# Choosing a purge time for an infiltrated polymer film

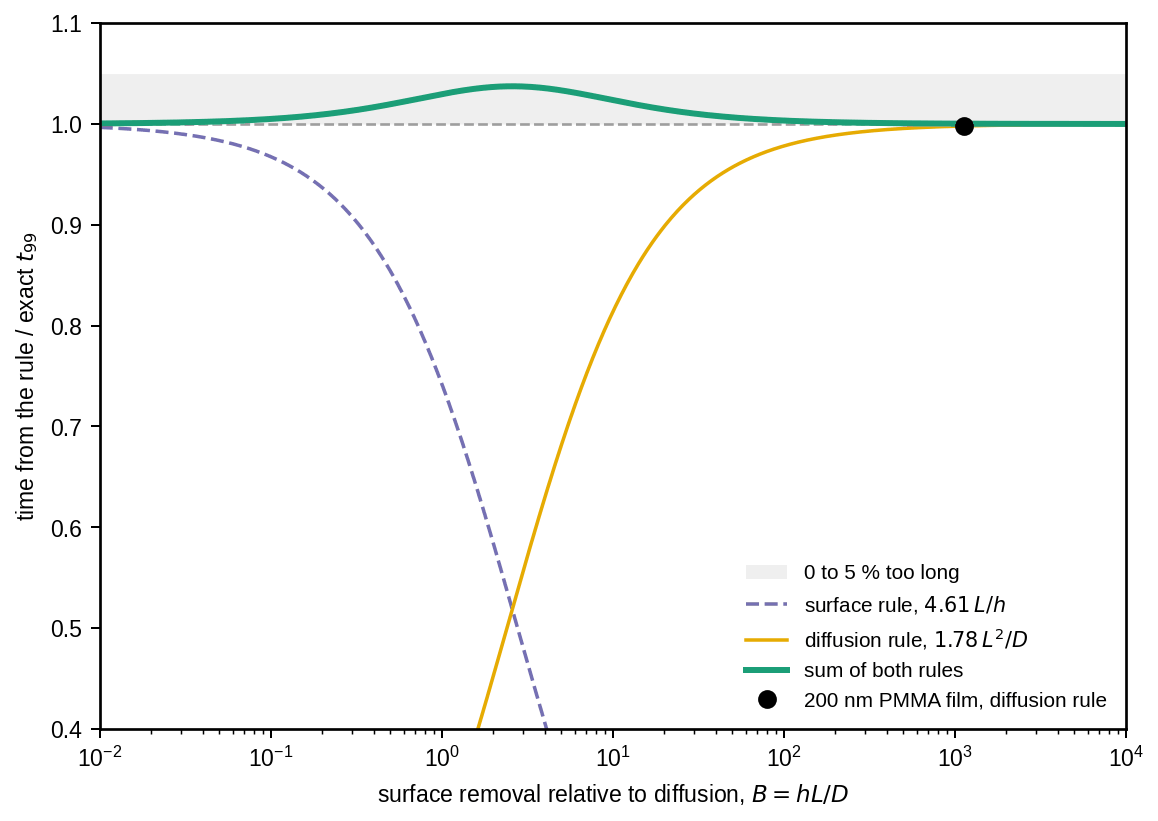

**Figure 1. Purge times from three design rules, divided by the exact time.** The time $t_{99}$ leaves 1 % of the unbound precursor in a film of thickness $L$, sealed on one face and uniformly loaded at the start. Precursor diffuses with constant diffusivity $D$ and leaves the open face at a rate $h$ times its concentration there. Exact times come from the slowest-decaying solution of the diffusion equation. Below 1, a rule stops the purge too early. The black point uses rounded inputs for poly(methyl methacrylate), PMMA, loaded with trimethylaluminium near 90 °C.

## Results

We recommend the sum of both rules,

$$t=1.78\,\frac{L^2}{D}+4.61\,\frac{L}{h},$$

as the design value. Over the plotted range it never cuts the purge short, and the peak of the teal curve gives the largest price in extra time. The two terms are equal where the yellow and dashed curves cross. To the left of this crossing, raising $h$ shortens the purge more than raising $D$ by the same factor; to the right, the reverse holds. A thinner film helps on both sides, because it shortens both terms.

For the PMMA film ($L=200$ nm, $D=1000$ nm²/s), diffusion alone gives 71 s, and the black point shows that a stronger purge flow would gain almost nothing. If $h$ were only 50 nm/s, $B$ would be 10 and the sum would give $71.2+18.4\approx90$ s. Stopping at 71 s would then cover only the fraction of the exact time read from the yellow curve at $B=10$. Late in the purge the residue decays exponentially, by about 4.5 e-foldings per $t_{99}$. The missing fraction times 4.5 is therefore the exponent by which the residue exceeds its target: more than twice the permitted 1 % remains.

The shaded margin does not cover a changing $D$. If $D$ fell linearly with concentration to one third in the empty film, the PMMA purge would take 2.5 times as long, so $D$ should be measured under purge conditions.